\appendix
\section{Transmission through a parabolic barrier and its thermal average}

\subsection{Model, conventions and result}

A particle of mass $m$ obeys the Schr\"odinger equation on the whole line in the potential
\begin{equation}\label{eq:V}
V(x)=V_0-\tfrac12 m\omega^2x^2,\qquad \omega>0 .
\end{equation}
Stationary states carry the time factor $e^{-iEt/\hbar}$. We write $P$ for the transmission probability and $T$ for the temperature. For $E<V_0$ the turning points are $\pm x_0$, with $x_0^2=2(V_0-E)/m\omega^2$, and the barrier integral is
\begin{equation}\label{eq:K}
K=\frac1\hbar\int_{-x_0}^{x_0}\sqrt{2m(V-E)}\,dx
=\frac{m\omega x_0^2}{\hbar}\int_{-1}^{1}\sqrt{1-z^2}\,dz
=\frac{\pi(V_0-E)}{\hbar\omega}.
\end{equation}
The last expression continues $K$ to energies above the top, where $x_0$ is imaginary and $K$ is negative. The first result to be derived is that the Kemble formula,
\begin{equation}\label{eq:P}
P=\frac{1}{1+e^{2K}}=\frac{1}{1+\exp[2\pi(V_0-E)/\hbar\omega]},
\end{equation}
holds for this potential at every real energy, with no expansion in $\hbar$.

Let the states incident from the left be populated with the weight $e^{-E/k_BT}$. Those in an interval $dE$ carry the flux $e^{-E/k_BT}dE/2\pi\hbar$, of which the fraction $P$ is transmitted. The classical rate is defined with the same population and with $P$ replaced by a unit step at $V_0$. The normalisation of the population cancels in the ratio $\kappa$ of the two rates. With
\begin{equation}
\epsilon=\frac{E-V_0}{\hbar\omega}=-\frac K\pi,\qquad u=\frac{\hbar\omega}{k_BT},
\end{equation}
the classical integral is $\int_0^\infty e^{-u\epsilon}d\epsilon=1/u$, so that
\begin{equation}\label{eq:Lambda}
\kappa=u\Lambda(u),\qquad
\Lambda(u)=\int_{-\infty}^{\infty}P(\epsilon)\,e^{-u\epsilon}\,d\epsilon .
\end{equation}
The second result is
\begin{equation}\label{eq:kappa}
\kappa=\frac{u/2}{\sin(u/2)}\quad\text{for}\quad T>T_c=\frac{\hbar\omega}{2\pi k_B},
\end{equation}
that is, for $0<u<2\pi$. For $T\le T_c$ the integral diverges.

Both derivations use the coordinate $\xi=x\sqrt{m\omega/\hbar}$ and the time $\theta=\omega t$. The Hamiltonian, measured from $V_0$ in units of $\hbar\omega$, is $H=-\tfrac12\partial_\xi^2-\tfrac12\xi^2$, and the stationary equation is
\begin{equation}\label{eq:weber}
\psi''+(\xi^2+2\epsilon)\psi=0 .
\end{equation}
The flux is $\operatorname{Im}(\psi^*\psi')$. Because the potential does not level off, the asymptotic waves are not plane waves. For $y=|\xi|$ define
\begin{equation}\label{eq:w}
w(y)=y^{-\nu}e^{iy^2/2},\qquad \nu=\tfrac12-i\epsilon .
\end{equation}
Differentiation gives $w''+(y^2+2\epsilon)w=\nu(\nu+1)w/y^2$ and $\operatorname{Im}(w^*w')=1+\epsilon/y^2$. As $y\to\infty$, therefore, $w$ is a wave of unit flux moving away from the barrier and $w^*$ is one moving towards it. The state incident from the left is defined by
\begin{equation}\label{eq:bc}
\psi\simeq
\begin{cases}
w^*(y)+a_r\,w(y), & \xi\to-\infty,\\
a_t\,w(y), & \xi\to+\infty,
\end{cases}
\end{equation}
and $P=|a_t|^2$. The first route finds $a_t$ and then integrates over energy. The second finds $\Lambda$ from the time evolution and then recovers $P$ by inverting the transform.

\subsection{First route: the stationary state as a contour integral}

\paragraph{Integral solution.}
The substitution $\psi=e^{i\xi^2/2}f$ turns Eq.~\eqref{eq:weber} into
\begin{equation}\label{eq:f}
f''+2i\xi f'+2i\nu f=0 .
\end{equation}
Its coefficients are linear in $\xi$, so Laplace's method applies. Take
\begin{equation}\label{eq:int}
f(\xi)=\int_0^{\infty e^{i\pi/4}}s^{\nu-1}\exp\!\left(\frac{is^2}{4}+i\xi s\right)ds ,
\end{equation}
with the principal branch of the power, cut along the negative real axis. On the ray $s=re^{i\pi/4}$ the factor $e^{is^2/4}$ equals $e^{-r^2/4}$, and the singularity at the origin is integrable because $\operatorname{Re}\nu=\tfrac12$. The integral thus converges for every $\xi$ and may be differentiated under the integral sign. Inserting it in Eq.~\eqref{eq:f} produces the integrand
\begin{equation}
(2i\nu-s^2-2\xi s)\,s^{\nu-1}e^{is^2/4+i\xi s}
=\frac{\partial}{\partial s}\left[2i\,s^{\nu}e^{is^2/4+i\xi s}\right].
\end{equation}
The bracket vanishes at both ends of the ray, so Eq.~\eqref{eq:int} is a solution.

\paragraph{The transmitted side.}
For $\xi>0$ the factor $e^{i\xi s}$ decays along the ray. By Watson's lemma the leading term as $\xi\to+\infty$ comes from the end point $s=0$ and is found by replacing $e^{is^2/4}$ by unity. We use Euler's integral
\begin{equation}\label{eq:euler}
\int_0^{\infty e^{i\phi}}s^{\nu-1}e^{-\lambda s}\,ds=\Gamma(\nu)\lambda^{-\nu},
\qquad |\phi+\arg\lambda|<\frac\pi2 ,
\end{equation}
with $\phi=\pi/4$ and $\lambda=\xi e^{-i\pi/2}$. Since $e^{i\pi\nu/2}=e^{i\pi/4}e^{\pi\epsilon/2}$,
\begin{equation}\label{eq:right}
\psi\simeq e^{i\pi/4}e^{\pi\epsilon/2}\,\Gamma(\nu)\,w(y),\qquad \xi\to+\infty ,
\end{equation}
with a relative correction of order $y^{-2}$. No incoming wave is present on this side, so the solution is proportional to the state of Eq.~\eqref{eq:bc}.

\paragraph{The incident side.}
For $\xi=-y<0$ the exponent in Eq.~\eqref{eq:int} is
\begin{equation}
\frac{is^2}{4}-iys=\frac i4(s-2y)^2-iy^2 ,
\end{equation}
with a saddle point at $s=2y$ and valleys in the directions $\arg s=\pi/4$ and $\arg s=-3\pi/4$. Replace the contour by two pieces. The first runs from the origin to infinity along $\arg s=-3\pi/4$. The second is the line $s=2y+re^{i\pi/4}$, $-\infty<r<\infty$, which returns from that valley through the saddle and ends in the original valley. The strip between the old and new contours does not contain the cut, and the integrand has Gaussian decay at both of its ends. By Cauchy's theorem the integral is unchanged.

On the first piece $e^{-iys}$ decays. Watson's lemma and Eq.~\eqref{eq:euler}, now with $\phi=-3\pi/4$ and $\lambda=ye^{i\pi/2}$, give the contribution $e^{-i\pi/4}e^{-\pi\epsilon/2}\Gamma(\nu)y^{-\nu}$. On the second piece the exponent is $-r^2/4-iy^2$. Expanding $s^{\nu-1}$ about the saddle, where the term linear in $r$ integrates to zero, gives
\begin{equation}
(2y)^{\nu-1}e^{i\pi/4}e^{-iy^2}\int_{-\infty}^{\infty}e^{-r^2/4}dr
=\sqrt{2\pi}\,e^{i\pi/4}\,2^{-i\epsilon}\,y^{\nu-1}e^{-iy^2}.
\end{equation}
Each contribution has a relative correction of order $y^{-2}$. We multiply their sum by $e^{iy^2/2}$ and use $\nu-1=-\nu^*$ to obtain, for $\xi\to-\infty$,
\begin{equation}\label{eq:left}
\psi\simeq\sqrt{2\pi}\,e^{i\pi/4}\,2^{-i\epsilon}\,w^*(y)
+e^{-i\pi/4}e^{-\pi\epsilon/2}\,\Gamma(\nu)\,w(y).
\end{equation}
The saddle supplies the incident wave and the end point supplies the reflected wave.

\paragraph{Amplitudes.}
Dividing Eqs.~\eqref{eq:right} and \eqref{eq:left} by the coefficient of $w^*$ gives
\begin{equation}\label{eq:amp}
a_t=\frac{2^{i\epsilon}e^{\pi\epsilon/2}}{\sqrt{2\pi}}\,\Gamma(\tfrac12-i\epsilon),
\qquad a_r=-ie^{-\pi\epsilon}a_t .
\end{equation}
The reflection formula of the gamma function yields $|\Gamma(\tfrac12-i\epsilon)|^2=\pi/\cosh\pi\epsilon$ for real $\epsilon$. Hence
\begin{equation}
|a_t|^2=\frac{e^{\pi\epsilon}}{2\cosh\pi\epsilon}=\frac1{1+e^{-2\pi\epsilon}},
\qquad |a_r|^2=\frac1{1+e^{2\pi\epsilon}} .
\end{equation}
The first of these is Eq.~\eqref{eq:P}, and the two sum to unity. No step depended on the sign of $\epsilon$, which justifies the continuation of $K$ through the top. In particular $P=\tfrac12$ at $E=V_0$, and $P(-\epsilon)=1-P(\epsilon)$: tunnelling at a given distance below the top is as probable as reflection at the same distance above it.

\paragraph{Thermal average.}
The integrand of Eq.~\eqref{eq:Lambda} behaves as $e^{-u\epsilon}$ for $\epsilon\to+\infty$ and as $e^{(2\pi-u)\epsilon}$ for $\epsilon\to-\infty$. The integral therefore converges for $0<u<2\pi$ and diverges for $u\ge2\pi$. In the convergent range put $z=e^{-2\pi\epsilon}$ and $q=u/2\pi=T_c/T$. The result is a beta integral,
\begin{equation}
\Lambda=\frac1{2\pi}\int_0^\infty\frac{z^{q-1}}{1+z}\,dz
=\frac{\Gamma(q)\Gamma(1-q)}{2\pi}=\frac{1}{2\sin(u/2)} ,
\end{equation}
and multiplication by $u$ gives Eq.~\eqref{eq:kappa}. At high temperature $\kappa=1+u^2/24+O(u^4)$. As $T$ falls to $T_c$, $\kappa$ grows as $T_c/(T-T_c)$.

\subsection{Second route: the flux autocorrelation function}

\paragraph{Transmission from the flux operator.}
Define the bras $\langle e|$ and $\langle o|$ by $\langle e|\chi\rangle=\chi(0)$ and $\langle o|\chi\rangle=\chi'(0)$. They are even and odd under reflection, respectively. The Hermitian operator for the flux through $\xi=0$ is
\begin{equation}\label{eq:F}
F=\frac1{2i}\bigl(|e\rangle\langle o|-|o\rangle\langle e|\bigr),\qquad
\langle\varphi|F|\chi\rangle=\frac1{2i}\bigl(\varphi^*\chi'-\varphi^{*\prime}\chi\bigr)_{\xi=0}.
\end{equation}
For two solutions of the same energy this matrix element is a Wronskian, which is independent of position and may be evaluated at $\xi\to+\infty$. There the pair $(w,w)$ gives $1$, the pair $(w^*,w^*)$ gives $-1$, and the mixed pairs give zero.

At each energy let $|\epsilon,1\rangle$ be the state incident from the left and $|\epsilon,2\rangle$ its mirror image. We take these states to be complete, and orthonormal to $\delta(\epsilon-\epsilon')$ when their incident flux is $1/2\pi$. On the far right they are $a_tw/\sqrt{2\pi}$ and $(w^*+a_rw)/\sqrt{2\pi}$, with amplitudes treated here as unknown. Flux conservation requires $|a_r|^2=1-P$, so the flux matrix at one energy is
\begin{equation}\label{eq:Fmat}
(F_{ab})=\frac1{2\pi}\begin{pmatrix}P&a_t^*a_r\\ a_ta_r^*&-P\end{pmatrix},\qquad
\sum_{a,b}|F_{ab}|^2=\frac{2P^2+2P(1-P)}{(2\pi)^2}=\frac{P}{2\pi^2}.
\end{equation}

Introduce the complex time $\tau=\theta-iu/2$, the operator $U=e^{-iH\tau}$ and the correlation function
\begin{equation}\label{eq:C}
C(\theta)=\operatorname{Tr}\bigl[FU^\dagger FU\bigr]
=\iint d\epsilon\,d\epsilon'\,e^{-u(\epsilon+\epsilon')/2}e^{i(\epsilon'-\epsilon)\theta}
\sum_{a,b}\bigl|\langle\epsilon,a|F|\epsilon',b\rangle\bigr|^2 .
\end{equation}
Exchanging $\epsilon$ and $\epsilon'$ shows that $C$ is even in $\theta$. Its integral over positive times is then half the integral over all times, which produces $2\pi\delta(\epsilon-\epsilon')$. With Eq.~\eqref{eq:Fmat},
\begin{equation}\label{eq:CL}
\int_0^\infty C(\theta)\,d\theta=\pi\int_{-\infty}^{\infty}e^{-u\epsilon}\frac{P}{2\pi^2}\,d\epsilon=\frac{\Lambda(u)}{2\pi}.
\end{equation}

The same trace can be evaluated without any eigenfunction. Insert Eq.~\eqref{eq:F} twice. Since $H$ conserves parity, $\langle e|U|o\rangle=\langle o|U|e\rangle=0$, and two of the four terms drop out. The remaining two are complex conjugates of each other. In terms of the propagator $G(\xi,\xi';\tau)=\langle\xi|U|\xi'\rangle$ they give
\begin{equation}\label{eq:CG}
C=\tfrac12\operatorname{Re}\bigl[\langle e|U|e\rangle^*\langle o|U|o\rangle\bigr]
=\tfrac12\operatorname{Re}\bigl[G^*\,\partial_\xi\partial_{\xi'}G\bigr]_{\xi=\xi'=0}.
\end{equation}

\paragraph{The propagator.}
For a quadratic Hamiltonian the equation $i\partial_\tau G=HG$ is solved by the symmetric Gaussian $G=N\exp\{\tfrac i2[A(\xi^2+\xi'^2)-2B\xi\xi']\}$. Comparing the coefficients of $\xi^2$, $\xi'^2$, $\xi\xi'$ and $1$ gives, with a dot for $d/d\tau$,
\begin{equation}
\dot A=1-A^2=-B^2,\qquad \dot B=-AB,\qquad \dot N=-\tfrac12AN .
\end{equation}
As $\tau\to0$, $G$ must approach the free propagator, for which $A=B=1/\tau$ and $N=(2\pi i\tau)^{-1/2}$. This fixes $A=\coth\tau$ and $B=1/\sinh\tau$, and
\begin{equation}\label{eq:G}
G=\frac{1}{\sqrt{2\pi i\sinh\tau}}
\exp\!\left[i\,\frac{(\xi^2+\xi'^2)\cosh\tau-2\xi\xi'}{2\sinh\tau}\right].
\end{equation}
The zeros of $\sinh\tau$ lie at integer multiples of $i\pi$. Equation~\eqref{eq:G} therefore continues analytically from real times into the strip $-\pi<\operatorname{Im}\tau<0$, which is the range $0<u<2\pi$.

At the origin $|G|^2=1/(2\pi|\sinh\tau|)$ and $\partial_\xi\partial_{\xi'}G=-iG/\sinh\tau$. With $\sigma=\sin(u/2)$, which is positive in the strip,
\begin{equation}
\sinh\tau=\sinh\theta\cos(u/2)-i\sigma\cosh\theta,\qquad
|\sinh\tau|^2=\sinh^2\theta+\sigma^2 .
\end{equation}
Thus $\operatorname{Re}(-i/\sinh\tau)=\sigma\cosh\theta/|\sinh\tau|^2$, and Eq.~\eqref{eq:CG} becomes
\begin{equation}\label{eq:Ct}
C(\theta)=\frac{\sigma\cosh\theta}{4\pi(\sinh^2\theta+\sigma^2)^{3/2}} .
\end{equation}
The substitution $z=\sinh\theta$ in Eq.~\eqref{eq:CL} now gives
\begin{equation}\label{eq:L2}
\Lambda(u)=\frac\sigma2\int_0^\infty\frac{dz}{(z^2+\sigma^2)^{3/2}}=\frac1{2\sigma}=\frac1{2\sin(u/2)} .
\end{equation}
This is Eq.~\eqref{eq:kappa}, obtained without knowledge of $P$. The divergence at $T_c$ arises here because the line $\tau=\theta-iu/2$ reaches the singularity of the propagator at $\tau=-i\pi$.

\paragraph{Inversion.}
By Eq.~\eqref{eq:Lambda}, $\Lambda$ is the two-sided Laplace transform of $P$. As $P\ge0$ and the transform is finite for $0<u<2\pi$, it is analytic in the strip $0<\operatorname{Re}u<2\pi$, and Eq.~\eqref{eq:L2} holds throughout that strip by the identity theorem. On the line $u=\pi+iy$ we have $\sin(u/2)=\cosh(y/2)$, so the transform is absolutely integrable there. For continuous $P$ the inversion theorem gives
\begin{equation}\label{eq:brom}
P(\epsilon)=\frac1{2\pi i}\int_{\pi-i\infty}^{\pi+i\infty}\frac{e^{u\epsilon}\,du}{2\sin(u/2)}
=\frac{e^{\pi\epsilon}}{4\pi}\int_{-\infty}^{\infty}\frac{e^{iy\epsilon}\,dy}{\cosh(y/2)} .
\end{equation}
The first integrand has simple poles at $u=2\pi n$, with residues $(-1)^ne^{2\pi n\epsilon}$. On any line $\operatorname{Re}u=(2n+1)\pi$ the modulus of the sine is again $\cosh(y/2)$, so the integral along it is bounded by a constant times $e^{(2n+1)\pi\epsilon}$. For $\epsilon<0$ the line can therefore be moved to the right without limit, passing the poles $n\ge1$ clockwise. For $\epsilon>0$ it can be moved to the left, passing the poles $n\le0$ anticlockwise. With $K=-\pi\epsilon$,
\begin{equation}\label{eq:series}
P=\sum_{n=1}^\infty(-1)^{n-1}e^{-2nK}\quad(K>0),\qquad
P=\sum_{n=0}^\infty(-1)^ne^{2nK}\quad(K<0).
\end{equation}
Both geometric series sum to $1/(1+e^{2K})$, and at $K=0$ the last integral in Eq.~\eqref{eq:brom} equals $2\pi$, giving $P=\tfrac12$. This establishes Eq.~\eqref{eq:P} a second time. The pole at $u=0$ supplies the classical step. The pole at $u=2\pi$ supplies both the leading tunnelling term $e^{-2K}$ and the divergence of $\kappa$ at $T_c$.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes treat one coordinate, uncoupled from all others, in a potential that is parabolic on the whole line. Both define incoming and outgoing waves by Eq.~\eqref{eq:w}. For $\kappa$, both assume a Boltzmann population of incident states at all real energies, including those arbitrarily far below the top.

\paragraph{The first route.}
The parabolic form enters through the linear coefficients of Eq.~\eqref{eq:f}. The tools are Cauchy's theorem, Watson's lemma and the saddle-point expansion, whose corrections vanish in the limit that defines the amplitudes. Completeness and normalisation of the states are not needed, and $|a_t|^2+|a_r|^2=1$ comes out as a result. Each energy is treated separately, the phases of the amplitudes are obtained, and the condition $T>T_c$ enters in the final integration.

One further premise extends this route to another smooth barrier. Let $Q(x)=2m(E-V)/\hbar^2$ be negative between two simple turning points and positive outside them. Put $\psi=(\eta')^{-1/2}\varphi(\eta)$, where $\eta(x)$ increases over the whole real line and satisfies $\eta'^2(\eta^2+2\epsilon)=Q$, with $\epsilon$ now a constant to be fixed. This substitution preserves the flux and gives
\begin{equation}\label{eq:map}
\frac{d^2\varphi}{d\eta^2}+\left(\eta^2+2\epsilon-\frac{S}{2\eta'^2}\right)\varphi=0,\qquad
S=\frac{\eta'''}{\eta'}-\frac32\left(\frac{\eta''}{\eta'}\right)^2 .
\end{equation}
For $\eta'$ to be finite and nonzero, the turning points must map to $\eta=\pm\sqrt{-2\epsilon}$. Integrating $\sqrt{-Q}$ between them then gives $K=-\pi\epsilon$, where $K$ is the barrier integral of the new potential. If the term in $S$ is dropped, Eq.~\eqref{eq:map} is Eq.~\eqref{eq:weber}, and $P=1/(1+e^{2K})$ follows. Dropping that term is the semiclassical premise of the general Kemble formula. For the parabola $\eta$ is linear in $x$ and $S$ vanishes.

\paragraph{The second route.}
Equation~\eqref{eq:CL} assumes flux conservation, completeness and orthonormality of the scattering states, and the interchange of the time and energy integrations. Reflection symmetry is used in Eqs.~\eqref{eq:Fmat} and \eqref{eq:CG}, and the parabolic form enters through the Gaussian propagator. Because $H$ has no lower bound, $U$ is an unbounded operator. It is therefore a premise that, within the strip $0<u<2\pi$, the continued propagator and its derivatives at the origin equal their expansions in eigenstates. The inversion assumes that $P$ is continuous. No asymptotic connection between the two sides of the barrier is calculated, and the phases of the amplitudes, which cancel in Eq.~\eqref{eq:Fmat}, are not obtained. The condition $T>T_c$ is needed from the outset, yet the inversion yields $P$ at all energies.

\paragraph{The unbounded energy range.}
The mean energy of the transmitted thermal flux follows from Eq.~\eqref{eq:Lambda}:
\begin{equation}\label{eq:mean}
\langle E\rangle-V_0=-\hbar\omega\,\frac{d\ln\Lambda}{du}=\frac{\hbar\omega}{2}\cot\frac u2 .
\end{equation}
It falls below the top at $T=2T_c$ and tends to $-\infty$ as $T\to T_c$. To isolate the role of the lowest energies, place a reactant threshold at $E=0$, keep Eq.~\eqref{eq:P} above it and set $P=0$ below it. With $v=V_0/\hbar\omega>0$ the thermal factor of this truncated model is
\begin{equation}\label{eq:k0}
\kappa_0=u\int_{-v}^{\infty}\frac{e^{-u\epsilon}\,d\epsilon}{1+e^{-2\pi\epsilon}} ,
\end{equation}
which is finite at every positive temperature and equals $\ln(1+e^{2\pi v})$ at $T_c$. For $u<2\pi$ the removed integrand is $e^{(2\pi-u)\epsilon}/(1+e^{2\pi\epsilon})$, and its denominator lies between $1$ and $1+e^{-2\pi v}$. Hence
\begin{equation}\label{eq:bound}
\frac{D}{1+e^{-2\pi v}}<\kappa-\kappa_0<D,\qquad
D=\frac{u\,e^{-(2\pi-u)v}}{2\pi-u}.
\end{equation}
The divergence at $T_c$ thus belongs to the unbounded energy range, and Eq.~\eqref{eq:kappa} represents the truncated model when $D\ll\kappa$.

As an example, take a one-dimensional model of the exchange $\mathrm{H}+\mathrm{H}_2\to\mathrm{H}_2+\mathrm{H}$ in a thermalised hydrogen process gas, with an assumed barrier wavenumber $\omega/2\pi c$ of 1500~cm$^{-1}$ and an assumed height $V_0$ of 0.4~eV. Then $\hbar\omega$ is 186~meV, $v$ is 2.15, and $T_c$ is 343~K. Table~\ref{tab:kappa} lists the results, which are those of the model.

\begin{table}[h]
\centering
\caption{Thermal factors of the model barrier from Eqs.~\eqref{eq:kappa} and \eqref{eq:k0}, and the mean energy from Eq.~\eqref{eq:mean}.}
\label{tab:kappa}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $u$ & $\kappa$ & $\kappa_0$ & $\langle E\rangle-V_0$ (eV)\\
\hline
1000 & 2.16 & 1.22 & 1.22 & $0.050$\\
600 & 3.60 & 1.85 & 1.84 & $-0.022$\\
400 & 5.40 & 6.28 & 5.38 & $-0.196$\\
350 & 6.17 & 52.7 & 11.8 & $-1.588$\\
300 & 7.19 & diverges & 47.8 & undefined\\
\hline
\end{tabular}
\end{table}

Energies below the threshold contribute 0.22\% of $\kappa$ at 600~K. At 350~K they contribute 78\%, and the mean energy of Eq.~\eqref{eq:mean} itself lies below the threshold. At $T_c$, where $\kappa$ diverges, $\kappa_0$ is 13.5. The temperature 300~K lies below $T_c$ and hence outside the range of Eq.~\eqref{eq:kappa}, while Eq.~\eqref{eq:P}, which contains no temperature, still gives the finite average $\kappa_0$.

The thermal factors $\kappa$ and $\kappa_0$ are plotted on a logarithmic scale against temperature, starting just above $T_c$, for $\hbar\omega$ of 186~meV and $V_0$ of 0.4~eV. At high temperature the two curves coincide and fall towards the classical value of unity. They separate as $T$ approaches $T_c$, where the energies below the threshold make $\kappa$ grow without bound while $\kappa_0$ rises only to 13.5.

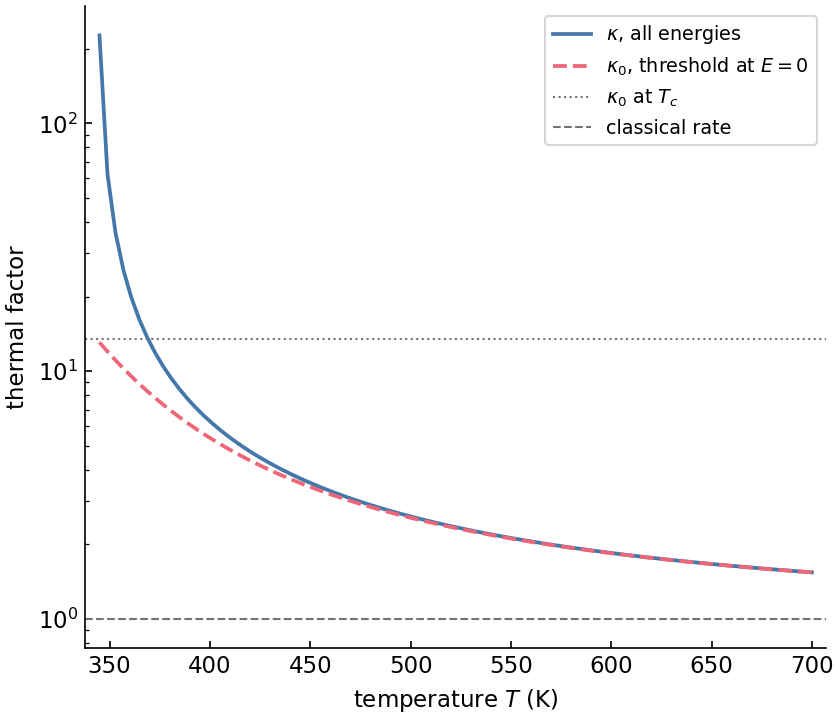

